# Pooled and class-wise split conformal calibration

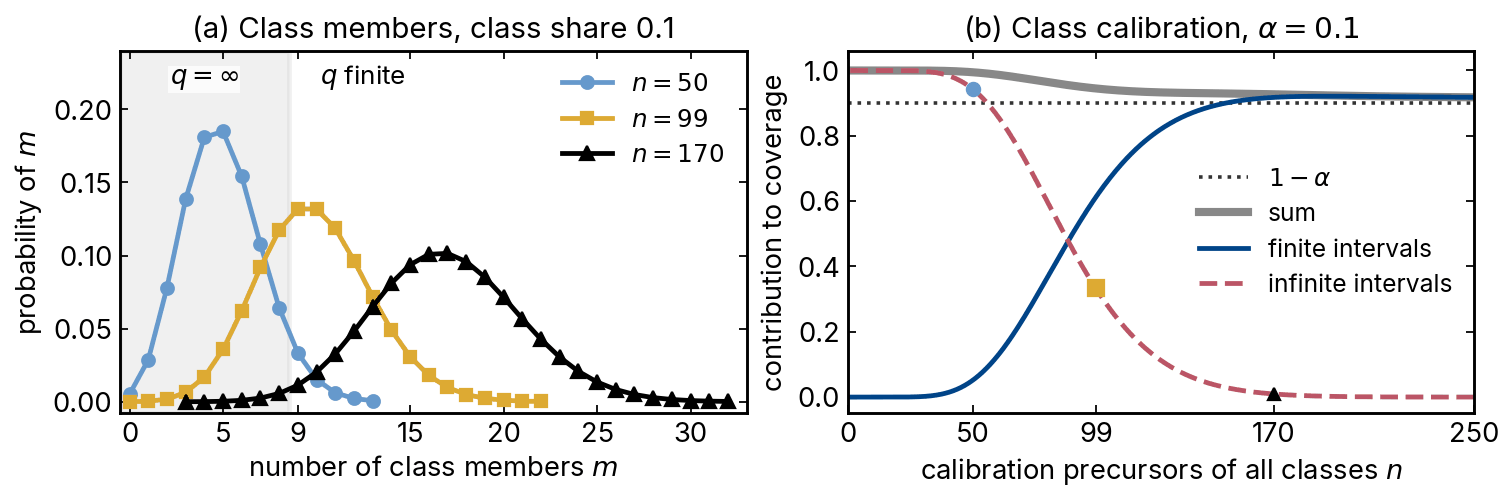

Pooled split conformal prediction is the familiar case. A model predicts, say, the temperature at which a metal precursor reaches 1 Torr. The absolute errors on $n$ separate calibration precursors are sorted, and the $k$-th smallest, with $k=\lceil (n+1)(1-\alpha)\rceil$, becomes the half-width $q$ of every future interval. If $k=n+1$, no such error exists and $q=\infty$. For exchangeable precursors without tied errors, the coverage is exactly $k/(n+1)$.

Class-wise calibration applies the same rule to the $m$ calibration precursors that share the test precursor's ligand class. The figure follows a class that makes up one tenth of the population. It is an exact binomial calculation for independent draws and untied errors, at $\alpha=0.1$ in panel (b).

## What carries over

The rank argument survives intact, with $m$ in place of $n$. The model may be poor and the error law may have any continuous shape; neither enters the curves.

The guarantee now holds for the class itself. The pooled guarantee is an average over classes, and for a class whose share does not exceed $\alpha$ it implies no positive lower bound. In a model population with assumed normal errors, where a class of share 0.1 has a bias of 20 K and a spread of 15 K against unbiased majorities with spreads of 8 and 10 K, pooled calibration with $n=99$ covers 90% of all precursors but only 44% of that class.

## A sharp threshold becomes a broad one

A finite $q$ needs at least $(1-\alpha)/\alpha$ scores, which is nine at $\alpha=0.1$. In the pooled method you choose $n$, so the requirement is a step: drawn in panel (b), the probability of an infinite interval would drop from one to zero at $n=9$, close to the left edge.

For the class, dividing by the share moves the step to about $n=90$. But $m$ is drawn, not chosen. Near $n=90$ its standard deviation is $\sqrt{90\times0.1\times0.9}\approx2.8$ members, equivalent to about 28 precursors of all classes. The step should therefore spread over some 28 precursors on either side of its centre. Follow the dashed curve from a height of 0.84 down to 0.16 and compare the horizontal distance with twice that number.

Panel (a) shows the consequence at $n=99$. The expected membership, 9.9, meets the requirement, yet the yellow distribution straddles the edge of the shaded region. Its weight inside the shading is the height of the yellow square in panel (b): the probability of drawing a calibration set that leaves every test precursor of this class without a usable interval.

## The excess coverage has two sources

At $n=99$ the pooled method gives $90/100$, exactly the nominal level. The grey class-wise curve lies about 0.045 above the dotted line there. An infinite interval always covers, so it exceeds the 90% target by 0.1. One tenth of the yellow square's height is thus the part of the excess bought with useless intervals, and it accounts for most of the gap.

Now move to $n=170$. The black triangle is almost on the axis, so this source has nearly gone, but the grey curve has not reached the dotted line. Even the blue curve, which counts finite intervals alone, is above it. What remains is the rounding in $k$. For a class with $m=17$,

$$
\frac{\lceil 18\times0.9\rceil}{18}=\frac{17}{18}\approx0.944,
$$

whereas the pooled rule with all 170 scores gives $154/171\approx0.901$. In both cases rounding raises the rank by less than one place. One place is worth $1/18$ of coverage in the class but only $1/171$ in the pool. Within these limits the excess depends on how far $(m+1)(1-\alpha)$ lies below the next integer, and it vanishes at $m=9$ or 19.

This also reveals what the finite intervals are made of. From $m=9$ to $m=18$ the rule selects $k=m$, so the half-width is the largest error seen in the class. Most of the black distribution lies in this range. Coverage is guaranteed on average over calibration sets, but the width of any one interval hangs on a single extreme precursor.

## What the settings do

In the pooled method with $n=170$, changing $\alpha$ from 0.1 to 0.05 merely selects a higher rank. In the class-wise method it also moves the shaded edge in panel (a), because 19 members are now required. Put the new edge between 18 and 19 and look at the black curve: its peak is now on the infinite side. Summing the points up to $m=18$ gives a probability of 0.66, where the old edge gave 0.01.

Relaxing $\alpha$ works as strongly the other way. At $\alpha=0.2$ four members suffice, and only the first four light-blue points, from $m=0$ to $m=3$, still mean an infinite interval. They add up to 0.25, to be compared with the light-blue circle in panel (b).

Raising $n$ shifts the distribution instead of the edge. A third option removes the distribution altogether: fix $m$ by sampling at random within the class. Nine members obtained that way give a finite interval every time, with coverage $9/10$ at $\alpha=0.1$. The step is then as sharp as in the pooled method.